# Full counting statistics of a single-level dot in sequential tunnelling

A single electronic level that exchanges electrons one at a time with two reservoirs passes a random number of them in a given time. At long times all cumulants of this number follow from the larger eigenvalue of a $2\times2$ matrix.

## Premises and conventions

1. **Level.** The dot has one non-degenerate state of energy $\varepsilon$. It is either empty (0) or occupied (1).

2. **Reservoirs.** Two reservoirs $\alpha=L,R$ stay in equilibrium at a common temperature $T>0$ and at constant chemical potentials $\mu_\alpha$. Their occupations at the energy of the level are
$$f_\alpha=\frac{1}{1+e^{(\varepsilon-\mu_\alpha)/k_BT}} .$$
With $e>0$ the elementary charge, the bias $V$ is defined by $eV=\mu_L-\mu_R$.

3. **Sequential tunnelling.** The coupling is weak, $\hbar\Gamma\ll k_BT$ with $\Gamma=\Gamma_L+\Gamma_R$, and the occupation is taken to be a Markov jump process with golden-rule rates. An electron enters from reservoir $\alpha$ at the rate $a_\alpha$ and leaves to it at the rate $b_\alpha$, where
$$a_\alpha=\Gamma_\alpha f_\alpha,\qquad b_\alpha=\Gamma_\alpha(1-f_\alpha).$$
The tunnelling rates $\Gamma_\alpha$ are positive constants.

4. **Counting.** The integer $n$ is the net number of electrons that have entered the dot from the left reservoir between the times $0$ and $t$. Its distribution is $P(n,t)$.

The generating function and the scaled cumulant generating function are
$$Z(s,t)=\sum_n P(n,t)\,e^{sn},\qquad \lambda(s)=\lim_{t\to\infty}\frac{\ln Z(s,t)}{t},$$
and $c_k=\lambda^{(k)}(0)$ are the cumulants per unit time. The mean current is $I=ec_1$, counted positive when electrons flow from left to right. The Fano factor is $F=c_2/|c_1|$. The affinity is $A=eV/k_BT$.

## Statement

Under these premises the following results hold.

**(a) Generating function.** For any initial occupation and all real $s$,
$$\lambda(s)=-\frac{\Gamma}{2}+\sqrt{\frac{\Gamma^2}{4}+\Gamma_L\Gamma_R\Big[f_L(1-f_R)(e^{s}-1)+f_R(1-f_L)(e^{-s}-1)\Big]} . \tag{1}$$

**(b) Current and noise.** The mean transfer rate and, for $A>0$, the Fano factor are
$$c_1=\frac{\Gamma_L\Gamma_R}{\Gamma}(f_L-f_R),\qquad F=\coth\frac{A}{2}-\frac{2\Gamma_L\Gamma_R}{\Gamma^2}(f_L-f_R). \tag{2}$$

**(c) Fluctuation symmetry.** For all real $s$,
$$\lambda(s)=\lambda(-s-A). \tag{3}$$
If the dot is occupied with probability $f_R$ at $t=0$, then at every later time
$$P(n,t)=e^{nA}P(-n,t). \tag{4}$$

**(d) Large bias.** In the limit $f_L\to1$, $f_R\to0$ the Fano factor tends to
$$F_\infty=\frac{\Gamma_L^2+\Gamma_R^2}{\Gamma^2}, \tag{5}$$
whose minimum, $1/2$, is reached at $\Gamma_L=\Gamma_R$.

**(e) Uncertainty relation.** For every $A>0$,
$$F\ \ge\ \frac12\coth\frac{A}{4}\ >\ \max\left(\frac12,\frac{2}{A}\right). \tag{6}$$

## Proof

### Step 1. The master equation with a counter

Let $p_0(n,t)$ and $p_1(n,t)$ be the probabilities that the count is $n$ and the dot is empty or occupied, so that $P=p_0+p_1$. Write $a=a_L+a_R$ and $b=b_L+b_R$ for the total rates of filling and emptying. Since $a_\alpha+b_\alpha=\Gamma_\alpha$, their sum is $a+b=\Gamma$.

An entry from the left raises $n$ by one, an exit to the left lowers it by one, and a jump across the right junction leaves it unchanged. The balance of gains and losses is therefore
$$\begin{aligned}\dot p_0(n)&=-a\,p_0(n)+b_L\,p_1(n+1)+b_R\,p_1(n),\\ \dot p_1(n)&=-b\,p_1(n)+a_L\,p_0(n-1)+a_R\,p_0(n).\end{aligned} \tag{7}$$
At $t=0$ the count is zero, and the dot is empty or occupied with probabilities $q_0$ and $q_1$, where $q_0+q_1=1$.

Define $g_i(s,t)=\sum_n p_i(n,t)e^{sn}$. No state is left at a rate above $\Gamma$, so $|n|$ is bounded by the number of events of a Poisson process of rate $\Gamma$, and these sums converge for every $s$. Shifting the summation index gives
$$\sum_n p_i(n\pm1,t)\,e^{sn}=e^{\mp s}g_i(s,t).$$
The infinite system (7) thus reduces to two equations for the column $\mathbf g=(g_0,g_1)^{\mathsf T}$:
$$\dot{\mathbf g}=W(s)\,\mathbf g,\qquad W(s)=\begin{pmatrix}-a & b_Le^{-s}+b_R\\ a_Le^{s}+a_R & -b\end{pmatrix}. \tag{8}$$
The matrix $W(s)$ is the tilted generator, with rows and columns labelled 0 and 1. With $\mathbf 1=(1,1)^{\mathsf T}$ and $\mathbf q=(q_0,q_1)^{\mathsf T}$, the solution gives
$$Z(s,t)=\mathbf 1^{\mathsf T}e^{W(s)t}\,\mathbf q . \tag{9}$$

### Step 2. The eigenvalues

The trace of $W$ is $-\Gamma$. In the determinant
$$\det W=(a_L+a_R)(b_L+b_R)-(a_Le^s+a_R)(b_Le^{-s}+b_R)$$
the terms $a_Lb_L$ and $a_Rb_R$ cancel. What remains is $\det W=-D(s)$, with
$$D(s)=u\,(e^s-1)+v\,(e^{-s}-1), \tag{10}$$
$$u=a_Lb_R=\Gamma_L\Gamma_Rf_L(1-f_R),\qquad v=a_Rb_L=\Gamma_L\Gamma_Rf_R(1-f_L).$$
Here $u$ is the product of the two rates that carry an electron from left to right, and $v$ is the product for the reverse passage. The characteristic equation is
$$\lambda^2+\Gamma\lambda=D(s), \tag{11}$$
and its roots are
$$\lambda_\pm=-\frac\Gamma2\pm\Delta,\qquad \Delta=\sqrt{\frac{\Gamma^2}{4}+D(s)} .$$
Because $D=W_{01}W_{10}-ab$ and $\Gamma=a+b$, the radicand can also be written as
$$\Delta^2=\frac{(a-b)^2}{4}+W_{01}W_{10}. \tag{12}$$
For real $s$ both off-diagonal elements are positive. Hence $\Delta>|a-b|/2$, and the roots are real, distinct and smooth in $s$.

### Step 3. The long-time limit

By the Cayley–Hamilton theorem, $W^2+\Gamma W$ equals $D$ times the unit matrix. Equation (9) then implies $\ddot Z+\Gamma\dot Z=DZ$. The initial values are $Z(s,0)=1$ and
$$\dot Z(s,0)=\mathbf 1^{\mathsf T}W\mathbf q=q_0a_L(e^s-1)+q_1b_L(e^{-s}-1)\equiv z .$$
The solution with these initial values is
$$Z(s,t)=e^{-\Gamma t/2}\left[\cosh\Delta t+\left(z+\frac\Gamma2\right)\frac{\sinh\Delta t}{\Delta}\right]. \tag{13}$$
In terms of exponentials it reads $Z=C_+e^{\lambda_+t}+C_-e^{\lambda_-t}$, with $C_+=(z-\lambda_-)/2\Delta$ and $C_-=1-C_+$.

The larger root governs the long-time limit provided that $C_+$ does not vanish. From (12),
$$\lambda_-<-\frac{a+b}{2}-\frac{|a-b|}{2}=-\max(a,b).$$
Both brackets in
$$z-\lambda_-=q_0\,(W_{10}-a-\lambda_-)+q_1\,(W_{01}-b-\lambda_-)$$
are therefore positive, and $C_+>0$ for any initial occupation. It follows that
$$\ln Z=\lambda_+t+\ln\left(C_++C_-e^{-2\Delta t}\right).$$
The last term and each of its derivatives with respect to $s$ stay bounded as $t\to\infty$. Division by $t$ gives $\lambda=\lambda_+$, which is (1). It also shows that the $k$-th cumulant of $n$, divided by $t$, tends to $c_k$.

The net number of electrons that leave through the right junction differs from $n$ by the change of occupation, which is at most one in magnitude. Its generating function lies between $e^{-|s|}Z$ and $e^{|s|}Z$, so counting at the right junction gives the same $\lambda(s)$.

### Step 4. The cumulants

At $s=0$ one has $D=0$ and $\lambda=0$. From (10), the odd derivatives of $D$ at $s=0$ equal $u-v$ and the even ones equal $u+v$. Differentiating (11) once, twice and three times at $s=0$ gives
$$\Gamma c_1=u-v,\qquad 2c_1^2+\Gamma c_2=u+v,\qquad 6c_1c_2+\Gamma c_3=u-v .$$
These equations are solved in turn:
$$c_1=\frac{u-v}{\Gamma},\qquad c_2=\frac{u+v-2c_1^2}{\Gamma},\qquad c_3=c_1\left(1-\frac{6c_2}{\Gamma}\right). \tag{14}$$
In $u-v$ the products $f_Lf_R$ cancel, leaving $\Gamma_L\Gamma_R(f_L-f_R)$. This is the first part of (2).

The Fermi function obeys $f_\alpha/(1-f_\alpha)=e^{(\mu_\alpha-\varepsilon)/k_BT}$. The level energy therefore drops out of the ratio
$$\frac uv=\frac{f_L}{1-f_L}\,\frac{1-f_R}{f_R}=e^{(\mu_L-\mu_R)/k_BT}=e^{A}. \tag{15}$$
Thus $c_1$ has the sign of $A$, and $(u+v)/(u-v)=\coth(A/2)$ for $A\ne0$. The second cumulant becomes
$$c_2=c_1\coth\frac A2-\frac{2c_1^2}{\Gamma}.$$
Division by $c_1$ gives the second part of (2).

As $A\to0$, $c_1$ vanishes linearly and $\coth(A/2)$ behaves as $2/A$, so $c_2\to2\,\partial c_1/\partial A$. With the one-sided zero-frequency noise defined as $S=2e^2c_2$, this is the Johnson–Nyquist relation $S=4k_BT\,dI/dV$ at zero bias.

### Step 5. The fluctuation symmetry

By (15), $u=\sqrt{uv}\,e^{A/2}$ and $v=\sqrt{uv}\,e^{-A/2}$. Equation (10) turns into
$$D(s)=2\sqrt{uv}\,\cosh\left(s+\frac A2\right)-u-v . \tag{16}$$
The replacement $s\to-s-A$ reverses the sign of $s+A/2$ and leaves $D$ unchanged. Since $\lambda$ depends on $s$ through $D$, equation (3) follows.

For finite times, insert $e^A=a_Lb_R/(a_Rb_L)$ into the off-diagonal elements of (8):
$$W_{01}(-s-A)=\frac{b_R}{a_R}\,W_{10}(s),\qquad W_{10}(-s-A)=\frac{a_R}{b_R}\,W_{01}(s).$$
As $a_R/b_R=f_R/(1-f_R)$, these two relations combine into
$$W(-s-A)=Q\,W(s)^{\mathsf T}Q^{-1},\qquad Q=\mathrm{diag}(1-f_R,\ f_R).$$
The initial state named in (c) is $\mathbf q=Q\mathbf 1$. For this state (9) gives
$$Z(-s-A,t)=\mathbf 1^{\mathsf T}Q\,e^{W(s)^{\mathsf T}t}\,\mathbf 1=\mathbf 1^{\mathsf T}e^{W(s)t}\,Q\mathbf 1=Z(s,t),$$
where the middle step transposes a scalar. Renaming $n\to-n$ in the sum that defines the left side yields $\sum_nP(-n,t)e^{nA}e^{sn}$. Comparison of the coefficients of $e^{sn}$ proves (4).

The function $\lambda(s)$ is finite and differentiable for all real $s$, so the Gärtner–Ellis theorem applies. The probability that $n/t$ lies near $j$ decays as $e^{-t\Phi(j)}$ to leading exponential order, with the rate function
$$\Phi(j)=\sup_s\,[\,sj-\lambda(s)\,].$$
Substituting $s\to-s-A$ in the supremum and using (3) gives, for any initial occupation,
$$\Phi(-j)=\Phi(j)+Aj .$$
By (16), $\lambda$ is smallest at $s=-A/2$. The rate function at zero net transfer is therefore
$$\Phi(0)=-\lambda(-A/2)=\frac\Gamma2-\sqrt{\frac{\Gamma^2}{4}-\left(\sqrt u-\sqrt v\right)^2}. \tag{17}$$

### Step 6. Large bias

Let both $(\mu_L-\varepsilon)/k_BT$ and $(\varepsilon-\mu_R)/k_BT$ tend to infinity at fixed $\Gamma_\alpha$. Then $f_L\to1$, $f_R\to0$ and $\coth(A/2)\to1$, and (2) gives
$$c_1=\frac{\Gamma_L\Gamma_R}{\Gamma},\qquad F_\infty=1-\frac{2\Gamma_L\Gamma_R}{\Gamma^2}=\frac{\Gamma_L^2+\Gamma_R^2}{\Gamma^2},$$
which proves (5). Introduce the asymmetry $\eta=(\Gamma_L-\Gamma_R)/\Gamma$, for which $\Gamma_L\Gamma_R=\Gamma^2(1-\eta^2)/4$. Together with (14) this yields
$$F_\infty=\frac{1+\eta^2}{2},\qquad \frac{c_3}{c_1}=\frac{1+3\eta^4}{4}. \tag{18}$$
The Fano factor has its minimum $1/2$ at $\eta=0$. For $|\eta|\to1$ both ratios tend to 1, the value for a Poisson distribution.

At $\eta=0$ the radicand of (1) is $\Gamma^2e^s/4$, so that
$$\lambda(s)=\frac\Gamma2\left(e^{s/2}-1\right).$$
This form accounts for the minimum. The empty and the occupied state are both left at the rate $\Gamma/2$, so the total number of jumps is Poisson distributed. One transferred electron takes two jumps. Halving the count halves its mean and quarters its variance, which gives the ratio $1/2$.

### Step 7. The uncertainty relation

Measure the level from the centre of the bias window by
$$y=\frac{\varepsilon-(\mu_L+\mu_R)/2}{k_BT}.$$
Then $f_{L,R}=\tfrac12\left[1-\tanh(y/2\mp A/4)\right]$, with the upper sign for $L$. The subtraction formula for the hyperbolic tangent gives, for $A>0$,
$$f_L-f_R=\frac{\sinh(A/2)}{\cosh(A/2)+\cosh y}\ \le\ \frac{\sinh(A/2)}{\cosh(A/2)+1}=\tanh\frac A4 .$$
In addition, $2\Gamma_L\Gamma_R/\Gamma^2=(1-\eta^2)/2\le1/2$. Inserting both bounds into (2) gives
$$F\ \ge\ \coth\frac A2-\frac12\tanh\frac A4=\frac12\coth\frac A4 ,$$
where the last step uses $2\coth2x=\coth x+\tanh x$. Equality holds when $\eta=0$ and $y=0$. For $x>0$, $\coth x$ exceeds both $1$ and $1/x$, which completes the proof of (6).

An electron that passes from left to right draws the heat $\varepsilon-\mu_L$ from the left reservoir and delivers $\varepsilon-\mu_R$ to the right one. The net heat released is $eV$. In the stationary state the entropy of the dot is constant, so entropy is produced at the rate $\sigma=c_1eV/T=k_BAc_1$. The inequality $F>2/A$ is then the thermodynamic uncertainty relation
$$\frac{c_2}{c_1^2}>\frac{2k_B}{\sigma}.$$

## Numerical illustration: a trap in a gate oxide

Consider a model defect with one non-degenerate level in an oxide layer between two metal electrodes. All its parameters are assumed, and the results are those of the model. The oxide has an assumed thickness $d$ = 3 nm. The trap lies at an assumed distance $x_L$ = 1.45 nm from the left electrode, and so at $x_R=d-x_L$ = 1.55 nm from the right one.

The tunnelling rates are taken to be independent of bias and of the form $\Gamma_\alpha=\Gamma_0e^{-2\kappa x_\alpha}$. The assumed prefactor is $\Gamma_0$ = 10¹⁵ s⁻¹ and the assumed decay constant is $\kappa$ = 5 nm⁻¹. This gives $\Gamma_L$ = 5.04 × 10⁸ s⁻¹ and $\Gamma_R$ = 1.86 × 10⁸ s⁻¹. At $T$ = 300 K the ratio $\hbar\Gamma/k_BT$ is 1.76 × 10⁻⁵, so the weak-coupling condition of premise 3 is met.

The level is assumed to lie at the common Fermi energy at zero bias and to follow a linear potential drop across the oxide, $\varepsilon=\mu_L-eVx_L/d$. The occupations are then
$$f_L=\frac{1}{1+e^{-Ax_L/d}},\qquad f_R=\frac{1}{1+e^{Ax_R/d}} .$$
Equations (2), (6) and (14) give the following values.

| $V$ (mV) | $A$ | $I$ (pA) | $c_3/c_1$ | $F$ | $\tfrac12\coth(A/4)$ | $2/A$ |
|---|---|---|---|---|---|---|
| 10 | 0.387 | 2.10 | 0.409 | 5.197 | 5.187 | 5.170 |
| 50 | 1.93 | 9.76 | 0.385 | 1.161 | 1.113 | 1.034 |
| 150 | 5.80 | 19.5 | 0.309 | 0.654 | 0.558 | 0.345 |
| 500 | 19.3 | 21.7 | 0.284 | 0.607 | 0.500 | 0.103 |

Every row obeys (6). At the lowest bias $F$ lies within one per cent of the thermodynamic bound $2/A$. The Fano factor is above the Poisson value 1 in the first two rows and below it in the last two.

The asymmetry is set by the position of the trap, $\eta=\tanh[\kappa(x_R-x_L)]$ = 0.462. By (18), the large-bias limits are $F_\infty$ = 0.607 and $c_3/c_1$ = 0.284, and the current saturates at $e\Gamma_L\Gamma_R/\Gamma$ = 21.7 pA. The last row agrees with all three limits to better than one part in a thousand.

The Fano factor $F$ of the trap is plotted against the bias at $T$ = 300 K and $\eta$ = 0.462, together with the bounds $\tfrac12\coth(A/4)$ and $2/A$ of (6). At low bias the three curves nearly coincide. With rising bias $F$ falls through the Poisson value 1 and levels off at $F_\infty$ = 0.607, while the tighter bound tends to $1/2$ and the thermodynamic bound $2/A$ keeps falling.

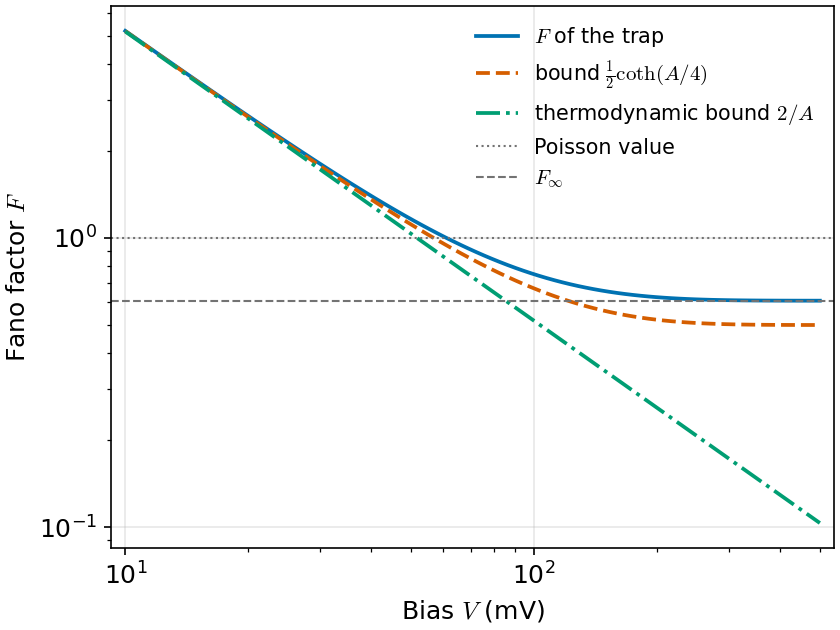

At $V$ = 50 mV, equation (17) gives $\Phi(0)$ = 2.85 × 10⁷ s⁻¹. To leading exponential order, the probability of a vanishing time-averaged current thus decays with a time constant of 35.1 ns.

At the same bias, let the trap be occupied with probability $f_R$ = 0.269 at the start of a counting window of length $t$ = 20 ns. The right side of (13) is even in $\Delta$ and holds for complex $s$ with either choice of the root. The distribution follows from it by Fourier inversion:
$$P(n,t)=\frac{1}{2\pi}\int_{-\pi}^{\pi}Z(i\theta,t)\,e^{-in\theta}\,d\theta .$$
The probability of a net transfer of one electron along the bias is $P(1,t)$ = 0.3082, and that of one electron against the bias is $P(-1,t)$ = 0.04455. Their ratio, 6.92, equals $e^A$ = 6.92, as (4) requires.